# Solution key: the common fitting domain in robust local density fitting

**Question.** In a local second-order calculation, the integrals $(ia|jb)$ are obtained by density fitting. The one-term formula $\sum_{AB}(ia|A)[J^{-1}]_{AB}(B|jb)$ assumes that both orbital products are fitted in one domain.

(a) Show where this assumption enters. (b) Derive the first correction when each product has its own domain. (c) Evaluate the correction for a six-site model chain.

**Conventions.** Orbitals and auxiliary functions are real, and

$$(f|g)=\iint \frac{f(\mathbf r_1)\,g(\mathbf r_2)}{r_{12}}\,d\mathbf r_1 d\mathbf r_2$$

in atomic units. Write $\rho=ia$ and $\sigma=jb$, with fits $\tilde\rho=\sum_{A\in D_\rho}c_A A$ and $\tilde\sigma=\sum_{B\in D_\sigma}e_B B$. The residuals are $d_\rho=\rho-\tilde\rho$ and $d_\sigma=\sigma-\tilde\sigma$. The auxiliary functions are linearly independent, and $J_{AB}=(A|B)$.

## (a) Where the assumption enters (6 marks)

**Robust form, 2 marks.** Define

$$R=(\tilde\rho|\sigma)+(\rho|\tilde\sigma)-(\tilde\rho|\tilde\sigma).$$

Expanding $(\rho-\tilde\rho|\sigma-\tilde\sigma)$ gives

$$(\rho|\sigma)-R=(d_\rho|d_\sigma).$$

This step uses bilinearity alone, so it holds for any fits and any domains.

**Coulomb fit, 2 marks.** Minimising $(d_\rho|d_\rho)$ with respect to each $c_A$, and $(d_\sigma|d_\sigma)$ with respect to each $e_B$, gives

$$(A|d_\rho)=0\ \ (A\in D_\rho),\qquad (B|d_\sigma)=0\ \ (B\in D_\sigma).$$

Each residual is orthogonal, in the Coulomb metric, to the functions of its own domain.

**Collapse, 2 marks.** Let $D_\rho=D_\sigma=D$. Every function in $\tilde\rho$ then also belongs to the domain of $\sigma$, so $(\tilde\rho|d_\sigma)=0$. Likewise $(d_\rho|\tilde\sigma)=0$. Hence $(\tilde\rho|\sigma)=(\rho|\tilde\sigma)=(\tilde\rho|\tilde\sigma)$, and

$$R=(\tilde\rho|\tilde\sigma)=\sum_{A,B\in D}(\rho|A)[J^{-1}]_{AB}(B|\sigma).$$

The common domain enters through these two vanishing cross terms.

## (b) The first correction (5 marks)

Keep the one-term expression $S=(\tilde\rho|\tilde\sigma)$, but let the domains differ. Subtracting it from $R$ gives

$$C=R-S=(\tilde\rho|d_\sigma)+(d_\rho|\tilde\sigma).$$

The orthogonality conditions remove the functions shared by the two domains:

$$C=\sum_{A\in D_\rho\setminus D_\sigma}c_A\,(A|d_\sigma)+\sum_{B\in D_\sigma\setminus D_\rho}e_B\,(d_\rho|B).$$

The full balance is

$$(\rho|\sigma)=S+C+(d_\rho|d_\sigma).$$

Each term of $C$ contains one residual, whereas the last term contains two. The three-term form includes $C$ and leaves the last term as its error. If $D_\rho\subset D_\sigma$, the first sum in $C$ is empty and $R$ reduces to $(\rho|\tilde\sigma)$.

## (c) Size in the model chain (9 marks)

**Model, 2 marks.** Six sites lie on a line with an assumed spacing $L=$ 4 $a_0$. Each carries a normalised s-type Gaussian orbital $\chi_n$. Its square is a Gaussian $g_n$ of unit charge with assumed exponent $\beta=$ 0.3 $a_0^{-2}$. Each site also has one auxiliary s-type Gaussian $f_n$ of unit charge, with assumed exponent $\alpha=$ 0.25 $a_0^{-2}$.

For the bond between sites 1 and 2, take

$$i=\frac{\chi_1+\chi_2}{\sqrt{2(1+s)}},\qquad a=\frac{\chi_1-\chi_2}{\sqrt{2(1-s)}},\qquad s=e^{-\beta L^2/4}.$$

Their product is

$$\rho=N(g_1-g_2),\qquad N=\frac{1}{2\sqrt{1-s^2}}.$$

The orbitals $j,b$ are built in the same way on sites $1+m$ and $2+m$, so $\sigma=N(g_{1+m}-g_{2+m})$. Each product is fitted with the two auxiliary functions on its own bond.

**Integrals, 1 mark.** Two unit-charge Gaussians with exponents $p,q$ and separation $r$ have the Coulomb integral

$$\frac{\operatorname{erf}(\sqrt{\mu}\,r)}{r},\qquad \mu=\frac{pq}{p+q},$$

with the limit $2\sqrt{\mu/\pi}$ at $r=0$.

**Fit, 2 marks.** The two normal equations are antisymmetric under exchange of the sites. Therefore $\tilde\rho=Nc(f_1-f_2)$, with

$$c=\frac{(f_1|g_1)-(f_1|g_2)}{(f_1|f_1)-(f_1|f_2)}=\ \text{1.097}.$$

The same $c$ applies to $\sigma$.

**Evaluation, 2 marks.** Let $K=(\rho|\sigma)$, and let $T$ be the one-term result when both products are fitted in the union of the two domains. All entries are in meV.

| $m$ | $K$ | $S$ | $C$ | $K-R$ | $K-T$ |
|---|---|---|---|---|---|
| 1 | −570 | −420 | −145 | −5.33 | −5.17 |
| 2 | −570 | −648 | 78.6 | −0.922 | −2.35 |
| 3 | −156 | −187 | 33.1 | −1.44 | −1.55 |
| 4 | −62.3 | −75.0 | 13.3 | −0.586 | −0.603 |

In all four rows $|C|$ exceeds one tenth of $|K|$, while the error $|K-R|$ of the three-term form is below one hundredth of $|K|$. The error $|K-T|$ of the common-domain form is smaller than $|C|$ in each row.

For $m=1$ the domains share site 2. The function $f_2$ drops out of $C$, and the correction comes from $f_1$ and $f_3$.

**Check at large separation, 2 marks.** Replace the error functions for sites on different bonds by 1. Each Gaussian then acts on the other bond as a point charge, and replacing one product by its fit multiplies the integral by $c$. Thus $(\tilde\rho|\sigma)=(\rho|\tilde\sigma)=cK$ and $S=c^2K$, which gives

$$\frac{C}{K}=2c(1-c),\qquad \frac{K-R}{K}=(1-c)^2.$$

For $m=4$ the table gives $C/K=$ −0.213 and $(K-R)/K=$ 0.00940, in agreement with these expressions. Since $c>1$, the one-term value is too large in magnitude and $C$ has the opposite sign to $K$. A second-order energy term proportional to $K^2$ would be multiplied by $(S/K)^2=$ 1.45 if $S$ were used in place of $K$.

The check at large separation is extended in the figure to other auxiliary exponents: it shows $S/K$ and $R/K$ for $m=4$ against $\alpha$, with $L=$ 4 $a_0$ and $\beta=$ 0.3 $a_0^{-2}$ held fixed. Both ratios equal 1 at $\alpha=\beta$, where the fit is exact. There $S/K$ crosses 1 with a finite slope, whereas $R/K$ only touches it from below, as expected for errors of first and second order in $1-c$.

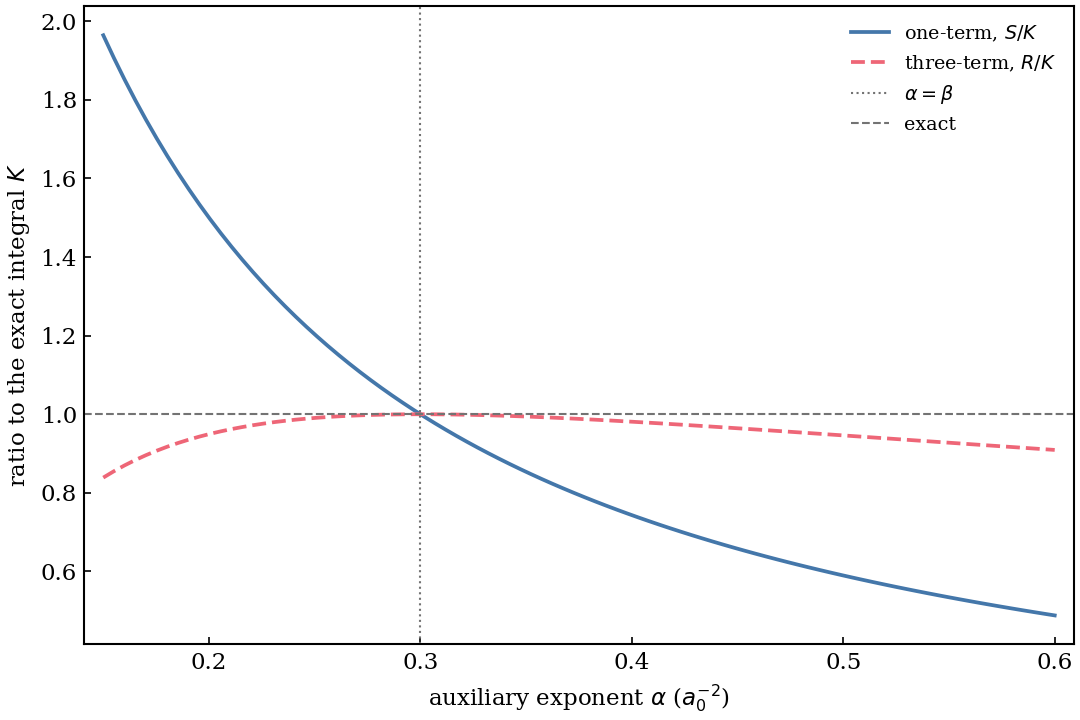

**Final answer.** With separate domains, the one-term formula lacks $C=(\tilde\rho|d_\sigma)+(d_\rho|\tilde\sigma)$. For the end bonds of this model chain, $C$ is 13.3 meV against an integral of −62.3 meV. Keeping all three terms leaves an error of −0.586 meV.